\section{Substrate clamping and the order of the ferroelectric transition}

A free ferroelectric crystal whose quartic Landau coefficient $\alpha_{11}$ is negative becomes polar by a jump. Bonding the same material to a thick substrate as a (001) film replaces this coefficient, for polarisation along the film normal, by
\begin{equation}
B_3=\alpha_{11}+\frac{Q_{12}^2}{s_{11}+s_{12}} .
\label{eq:result}
\end{equation}
The added term is positive and does not contain the misfit strain. If it exceeds $|\alpha_{11}|$, the polarisation along the normal grows continuously from zero. This page derives equation \eqref{eq:result}, then includes the in-plane polarisation components and finds the condition under which the transition of the whole film is continuous at every misfit strain.

\subsection{Premises and conventions}

The axes 1 and 2 lie in the film plane and axis 3 is the film normal. All three are cube axes of the paraelectric phase. The premises are as follows.

\begin{enumerate}
\item The polarisation $\mathbf P$, the strain and the stress are uniform. The film is a single domain.
\item The film lies between short-circuited ideal electrodes, so the electric field $\mathbf E$ inside it is zero. Surface energies are left out.
\item The substrate is rigid and fixes the in-plane strains at $u_1=u_2=u_m$ and $u_6=0$. The top surface is free, so $\sigma_3=\sigma_4=\sigma_5=0$. Indices 1 to 6 follow Voigt's notation, with $u_6$ the engineering shear strain.
\item The misfit strain is $u_m=(b-a_c)/a_c$, where $b$ is the in-plane spacing imposed by the substrate and $a_c$ is the lattice parameter of the stress-free cubic phase. A negative $u_m$ means compression. It does not vary with temperature.
\item The quadratic coefficient is $\alpha_1=k(T-T_0)$ with $k>0$. All other coefficients are constants.
\end{enumerate}

Write $x=P_1^2$, $y=P_2^2$ and $z=P_3^2$. The Gibbs energy density of the cubic material, measured from the unpolarised and unstressed state, is taken as
\begin{align}
G={}&\alpha_1(x+y+z)+\alpha_{11}(x^2+y^2+z^2)\notag\\
&+\alpha_{12}(xy+yz+zx)+S_6\notag\\
&-\tfrac12 s_{11}(\sigma_1^2+\sigma_2^2)-s_{12}\sigma_1\sigma_2-\tfrac12 s_{44}\sigma_6^2\notag\\
&-\sigma_1\left[Q_{11}x+Q_{12}(y+z)\right]\notag\\
&-\sigma_2\left[Q_{11}y+Q_{12}(x+z)\right]-Q_{44}\sigma_6P_1P_2 .
\label{eq:gibbs}
\end{align}
Terms containing $\sigma_3$, $\sigma_4$ and $\sigma_5$ have been dropped because these stresses vanish in the film. The compliances $s_{ij}$ are those at constant polarisation, and the $Q_{ij}$ are the electrostrictive coefficients. There is no factor $\tfrac12$ or $\tfrac14$ in front of $\alpha_1$ or $\alpha_{11}$.

The sextic part $S_6$ is $\gamma(x^3+y^3+z^3)$ with $\gamma>0$, plus the mixed products of $x$, $y$ and $z$ that cubic symmetry allows, with coefficients that are not negative. Hence $S_6\ge\gamma z^3\ge0$.

Elastic stability requires a positive elastic energy for every stress. Applied to $\sigma_1=\sigma_2$, to $\sigma_1=-\sigma_2$ and to pure shear, this gives
\begin{equation}
s_{11}+s_{12}>0,\qquad s_{11}-s_{12}>0,\qquad s_{44}>0 .
\label{eq:stable}
\end{equation}

\subsection{The free crystal}

At zero stress and with $\mathbf P$ along a cube axis, equation \eqref{eq:gibbs} reduces to $G=\alpha_1z+\alpha_{11}z^2+\gamma z^3$. Let $\alpha_{11}<0$. At the value $\alpha_1=\alpha_{11}^2/(4\gamma)$ the energy is a product with a squared factor:
\begin{equation}
G=\gamma z\left(z-\frac{|\alpha_{11}|}{2\gamma}\right)^2 .
\label{eq:bulk}
\end{equation}
Multiplying out the square confirms this. The energy is zero both at $z=0$ and at $z=|\alpha_{11}|/(2\gamma)$, so a polar state has the same energy as the paraelectric one while $\alpha_1$ is still positive.

A positive $\alpha_1$ makes $\mathbf P=0$ a local minimum with respect to all three components. On cooling, the lowest state therefore leaves $\mathbf P=0$ while that point is still a local minimum, and the new state must lie at a finite distance from it. The free transition is of first order. For states along a cube axis it takes place at
\begin{equation}
T_b=T_0+\frac{\alpha_{11}^2}{4\gamma k},\qquad
P_b=\sqrt{\frac{|\alpha_{11}|}{2\gamma}} ,
\label{eq:bulkjump}
\end{equation}
where $P_b$ is the jump in polarisation.

\subsection{The potential of a clamped film}

The function $G$ has the stresses as its variables, whereas the substrate fixes strains. At constant temperature
\begin{equation}
dG=-\sum_n u_n\,d\sigma_n+\mathbf E\cdot d\mathbf P .
\end{equation}
Exchange the three in-plane stresses for their strains by a Legendre transformation:
\begin{equation}
\tilde G=G+u_1\sigma_1+u_2\sigma_2+u_6\sigma_6 .
\label{eq:legendre}
\end{equation}
Its differential is
\begin{align}
d\tilde G={}&\sigma_1du_1+\sigma_2du_2+\sigma_6du_6\notag\\
&-u_3d\sigma_3-u_4d\sigma_4-u_5d\sigma_5+\mathbf E\cdot d\mathbf P .
\end{align}
In the film $u_1,u_2,u_6$ and $\sigma_3,\sigma_4,\sigma_5$ are all held fixed, and $\mathbf E=0$. The equilibrium polarisation is then a stationary point of $\tilde G$, and the stable state is its lowest minimum.

\subsection{Polarisation along the normal}

Set $P_1=P_2=0$ and $P_3=P$. The strains follow from $u_n=-\partial G/\partial\sigma_n$:
\begin{align}
u_m&=s_{11}\sigma_1+s_{12}\sigma_2+Q_{12}P^2,\\
u_m&=s_{12}\sigma_1+s_{11}\sigma_2+Q_{12}P^2,
\end{align}
and $0=s_{44}\sigma_6$. Subtracting the first two equations gives $(s_{11}-s_{12})(\sigma_1-\sigma_2)=0$. By the inequalities \eqref{eq:stable} the two stresses are equal, with the common value
\begin{equation}
\sigma=\frac{u_m-Q_{12}P^2}{s_{11}+s_{12}} .
\label{eq:stress}
\end{equation}

The stress-dependent part of $\tilde G$ is now
\begin{equation}
-(s_{11}+s_{12})\sigma^2-2Q_{12}P^2\sigma+2u_m\sigma .
\end{equation}
The last two terms combine to $2\sigma(u_m-Q_{12}P^2)$, which by equation \eqref{eq:stress} equals $2(s_{11}+s_{12})\sigma^2$. The sum is therefore $(s_{11}+s_{12})\sigma^2$, and
\begin{equation}
\tilde G=\alpha_1P^2+\alpha_{11}P^4+\gamma P^6+\frac{(u_m-Q_{12}P^2)^2}{s_{11}+s_{12}} .
\label{eq:square}
\end{equation}

The last term is the elastic energy of the film. Without the substrate the in-plane strain would be $Q_{12}P^2$, and the film stores energy because it is held at $u_m$ instead. Expanding the square separates three effects. The term in $u_m^2$ is a constant and can be dropped. The cross term is proportional to $P^2$ and moves the transition temperature. The term in $Q_{12}^2P^4$ changes the quartic coefficient. With the constant removed,
\begin{equation}
f=A_3P^2+B_3P^4+\gamma P^6,\qquad
A_3=\alpha_1-\frac{2u_mQ_{12}}{s_{11}+s_{12}},
\label{eq:normal}
\end{equation}
and $B_3$ is the coefficient in equation \eqref{eq:result}.

\subsection{Order of the transition along the normal}

Still with $P_1=P_2=0$, use $z=P^2\ge0$ and $f=A_3z+B_3z^2+\gamma z^3$.

\textbf{Case $B_3>0$.} If $A_3\ge0$, then $f>0$ for every $z>0$, and the film is unpolarised. If $A_3<0$, the slope of $f$ at $z=0$ is negative, so the minimum lies at positive $z$. Setting $df/dz=A_3+2B_3z+3\gamma z^2$ to zero gives one positive root:
\begin{equation}
P^2=\frac{-B_3+\sqrt{B_3^2-3\gamma A_3}}{3\gamma} .
\label{eq:P}
\end{equation}
It tends to zero as $A_3$ rises to zero. To first order in $A_3$ it is $P^2=-A_3/(2B_3)$. The transition is continuous.

\textbf{Case $B_3<0$.} The argument for the free crystal applies with $B_3$ in place of $\alpha_{11}$. The polarisation jumps by $\sqrt{|B_3|/(2\gamma)}$. Because $B_3>\alpha_{11}$ when $Q_{12}\neq0$, this jump is smaller than that of the free crystal.

\textbf{Case $B_3=0$.} The minimum for $A_3<0$ is at $P^2=\sqrt{-A_3/(3\gamma)}$, which also grows from zero.

For a material with $\alpha_{11}<0$, clamping thus removes the barrier along the normal if
\begin{equation}
\frac{Q_{12}^2}{s_{11}+s_{12}}>|\alpha_{11}| .
\label{eq:criterion}
\end{equation}
The misfit strain does not enter this inequality. It does enter the choice between polarisation along the normal and polarisation in the plane, which is the next step.

\subsection{All three polarisation components}

For general $\mathbf P$ define the elastic strains, that is, the imposed strains minus the electrostrictive ones:
\begin{align}
e_1&=u_m-Q_{11}x-Q_{12}(y+z),\notag\\
e_2&=u_m-Q_{11}y-Q_{12}(x+z),\notag\\
e_6&=-Q_{44}P_1P_2 .
\end{align}
The relations $u_n=-\partial G/\partial\sigma_n$ now read $e_1=s_{11}\sigma_1+s_{12}\sigma_2$, $e_2=s_{12}\sigma_1+s_{11}\sigma_2$ and $e_6=s_{44}\sigma_6$. As before, the stress-dependent part of $\tilde G$ is minus the elastic energy plus twice the elastic energy. What remains is $\tfrac12(\sigma_1e_1+\sigma_2e_2+\sigma_6e_6)$.

The sum and the difference of the first two relations give $\sigma_1\pm\sigma_2=(e_1\pm e_2)/(s_{11}\pm s_{12})$. The elastic energy becomes
\begin{equation}
W=\frac{(e_1+e_2)^2}{4(s_{11}+s_{12})}+\frac{(e_1-e_2)^2}{4(s_{11}-s_{12})}+\frac{e_6^2}{2s_{44}} .
\label{eq:W}
\end{equation}
Here $e_1+e_2=2u_m-(Q_{11}+Q_{12})(x+y)-2Q_{12}z$, $e_1-e_2=-(Q_{11}-Q_{12})(x-y)$ and $e_6^2=Q_{44}^2xy$. Inserting these and dropping the constant yields
\begin{equation}
f=A_1(x+y)+A_3z+\Phi+S_6,
\label{eq:full}
\end{equation}
\begin{equation}
\Phi=B_1(x^2+y^2)+B_3z^2+B_{12}xy+B_{13}(x+y)z,
\end{equation}
with $A_3$ and $B_3$ as before and
\begin{align}
A_1&=\alpha_1-\frac{u_m(Q_{11}+Q_{12})}{s_{11}+s_{12}},\\
B_1&=\alpha_{11}+\frac{(Q_{11}+Q_{12})^2}{4(s_{11}+s_{12})}+\frac{(Q_{11}-Q_{12})^2}{4(s_{11}-s_{12})},\\
B_{12}&=\alpha_{12}+\frac{(Q_{11}+Q_{12})^2}{2(s_{11}+s_{12})}-\frac{(Q_{11}-Q_{12})^2}{2(s_{11}-s_{12})}+\frac{Q_{44}^2}{2s_{44}},\\
B_{13}&=\alpha_{12}+\frac{Q_{12}(Q_{11}+Q_{12})}{s_{11}+s_{12}} .
\end{align}
No quartic coefficient contains $u_m$. The two quadratic coefficients differ by
\begin{equation}
A_1-A_3=-\frac{u_m(Q_{11}-Q_{12})}{s_{11}+s_{12}} .
\label{eq:split}
\end{equation}
Take $Q_{11}>Q_{12}$. On cooling, $A_3$ then reaches zero first in a compressed film, and $A_1$ reaches zero first in a stretched film. In the stretched film the paraelectric state becomes unstable to in-plane polarisation while $A_3$ is still positive, so the sign of $B_3$ alone does not settle the order of that transition.

\subsection{When the whole transition is continuous}

Suppose that $\Phi>0$ for all non-negative $x,y,z$ that are not all zero. Let $\kappa$ be the smallest value of $\Phi$ on the set $x+y+z=1$. This set is closed and bounded, so the minimum exists and $\kappa>0$. Since $\Phi$ is quadratic in $x,y,z$, it follows that $\Phi\ge\kappa r^2$ with $r=x+y+z=|\mathbf P|^2$.

Let $A$ be the smaller of $A_1$ and $A_3$. Then
\begin{equation}
f\ge Ar+\kappa r^2 .
\end{equation}
For $A\ge0$ the right side is positive for every $r>0$, so the film is unpolarised. For $A<0$ the lowest state has $f\le0$, because $f=0$ at $\mathbf P=0$. Hence
\begin{equation}
|\mathbf P|^2\le\frac{|A|}{\kappa} .
\label{eq:bound}
\end{equation}
This bound goes to zero at the transition. The transition is continuous at every misfit strain, with $A=0$ as its condition. In a compressed film, where $A=A_3$, the temperature is
\begin{equation}
T_f=T_0+\frac{2u_mQ_{12}}{k(s_{11}+s_{12})} .
\label{eq:Tf}
\end{equation}

To test the positivity of $\Phi$, put $w=x+y$. The in-plane part is $B_1w^2+(B_{12}-2B_1)xy$. It is linear in $xy$, which runs from $0$ to $w^2/4$ at fixed $w$. Its smallest value is therefore $B_pw^2$, where $B_p$ is the smaller of $B_1$ and $(2B_1+B_{12})/4$. The remaining form can be written
\begin{align}
B_pw^2+B_{13}wz+B_3z^2={}&\left(\sqrt{B_p}\,w-\sqrt{B_3}\,z\right)^2\notag\\
&+\left(B_{13}+2\sqrt{B_pB_3}\right)wz .
\end{align}
It is positive if
\begin{equation}
B_3>0,\qquad B_p>0,\qquad B_{13}>-2\sqrt{B_pB_3} .
\label{eq:positive}
\end{equation}
The first condition is inequality \eqref{eq:criterion}. The other two concern in-plane and mixed directions. For $B_{13}<0$, setting $z=1-w$ and minimising over $w$ gives
\begin{equation}
\kappa=\frac{4B_pB_3-B_{13}^2}{4(B_p+B_3-B_{13})} .
\label{eq:kappa}
\end{equation}
The minimum lies at $w=(2B_3-B_{13})/[2(B_p+B_3-B_{13})]$, which is between 0 and 1.

In a compressed film the new polarisation points along the normal. To see this, compare a state with the one obtained by removing its in-plane components:
\begin{equation}
f(x,y,z)-f(0,0,z)\ge w(A_1+B_{13}z)+B_pw^2 .
\end{equation}
By the bound \eqref{eq:bound}, $z\le|A_3|/\kappa$ in the lowest state. If $B_{13}<0$, the bracket is positive when
\begin{equation}
A_1>\frac{|B_{13}||A_3|}{\kappa} ,
\label{eq:direction}
\end{equation}
and if $B_{13}\ge0$ it is positive when $A_1>0$. Both hold close enough to the transition, because $A_3$ tends to zero there while $A_1$ tends to the positive value in equation \eqref{eq:split}. Any in-plane component would then raise the energy, so $w=0$ and equation \eqref{eq:P} gives the polarisation.

\subsection{Illustration: a model BaTiO$_3$ film near its Curie temperature}

The lattice parameters of tetragonal BaTiO$_3$ at 300 K are $a=$ 3.994 \AA{} and $c=$ 4.034 \AA{} (compiled values, Wikipedia). The model assumes that the cube root of the cell volume, $(a^2c)^{1/3}=$ 4.007 \AA, serves as the cubic reference $a_c$ at all temperatures considered. With an assumed substrate spacing $b=$ 4.005 \AA{} the misfit strain is −0.0571 \%, a compression. All entries of the following table are assumed parameters of the model, so the results below belong to the model.

\begin{center}
\begin{tabular}{lll}
Parameter & Assumed value & Unit\\
\hline
$T_0$ & 380 & K\\
$k$ & 3 × 10⁵ & J\,m\,C$^{-2}$\,K$^{-1}$\\
$\alpha_{11}$ & -2 × 10⁸ & J\,m$^5$\,C$^{-4}$\\
$\alpha_{12}$ & 3 × 10⁸ & J\,m$^5$\,C$^{-4}$\\
$\gamma$ & 3 × 10⁹ & J\,m$^9$\,C$^{-6}$\\
$Q_{11}$ & 0.1 & m$^4$\,C$^{-2}$\\
$Q_{12}$ & −0.04 & m$^4$\,C$^{-2}$\\
$Q_{44}$ & 0.06 & m$^4$\,C$^{-2}$\\
$s_{11}$ & 8 × 10⁻¹² & Pa$^{-1}$\\
$s_{12}$ & -2.5 × 10⁻¹² & Pa$^{-1}$\\
$s_{44}$ & 9 × 10⁻¹² & Pa$^{-1}$\\
\end{tabular}
\end{center}

\textbf{Free crystal.} Equation \eqref{eq:bulkjump} places the transition along a cube axis at 391 K, with a polarisation jump of 0.183 C\,m$^{-2}$.

\textbf{Quartic coefficient.} The clamping term $Q_{12}^2/(s_{11}+s_{12})$ is 2.91 × 10⁸ J\,m$^5$\,C$^{-4}$. It exceeds $|\alpha_{11}|$ and leaves $B_3=$ 9.09 × 10⁷ J\,m$^5$\,C$^{-4}$, a positive value.

\textbf{Other directions.} The remaining coefficients, in J\,m$^5$\,C$^{-4}$, are $B_p=$ 1.89 × 10⁸ and $B_{13}=$ −1.36 × 10⁸. Equation \eqref{eq:kappa} gives $\kappa=$ 3.01 × 10⁷. It is positive, so the model film has a continuous transition at every misfit strain.

\textbf{Clamped film.} Equation \eqref{eq:Tf} gives a transition temperature of 408 K. At 1 K below it, inequality \eqref{eq:direction} is satisfied and the polarisation lies along the normal. Equation \eqref{eq:P} gives $P=$ 0.0392 C\,m$^{-2}$. This value shrinks to zero as the film is warmed to $T_f$, whereas the free crystal loses its polarisation in one step of 0.183 C\,m$^{-2}$.

The clamped film loses its polarisation continuously on warming, while the free crystal loses it in a jump, as the plot of $P$ against temperature shows for the model parameters and a fixed misfit strain of −0.0571 \%. The film curve falls steeply but without a step to zero at 408 K, and the curve of the free crystal drops vertically at 391 K.

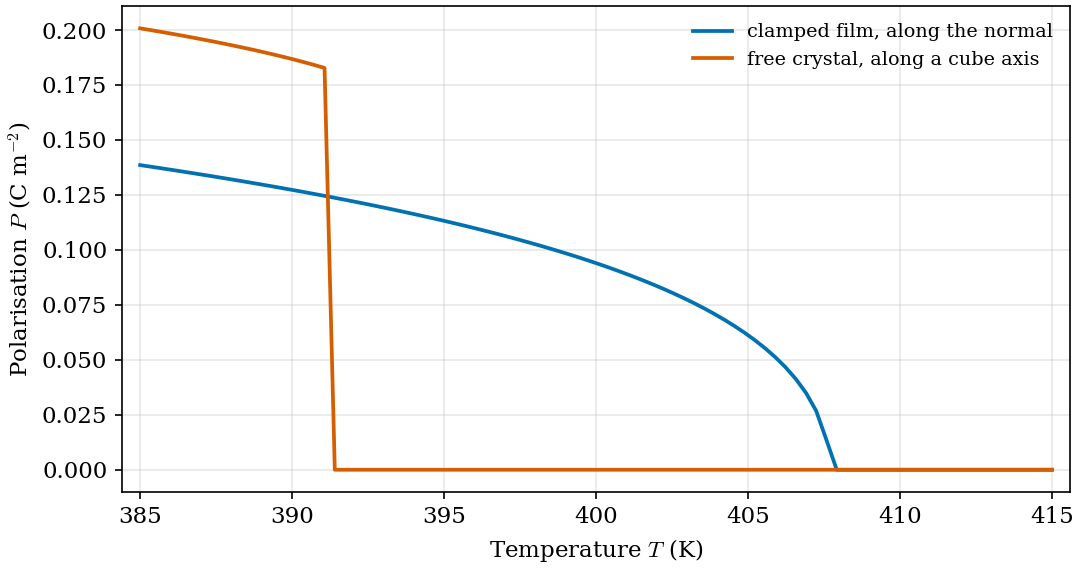

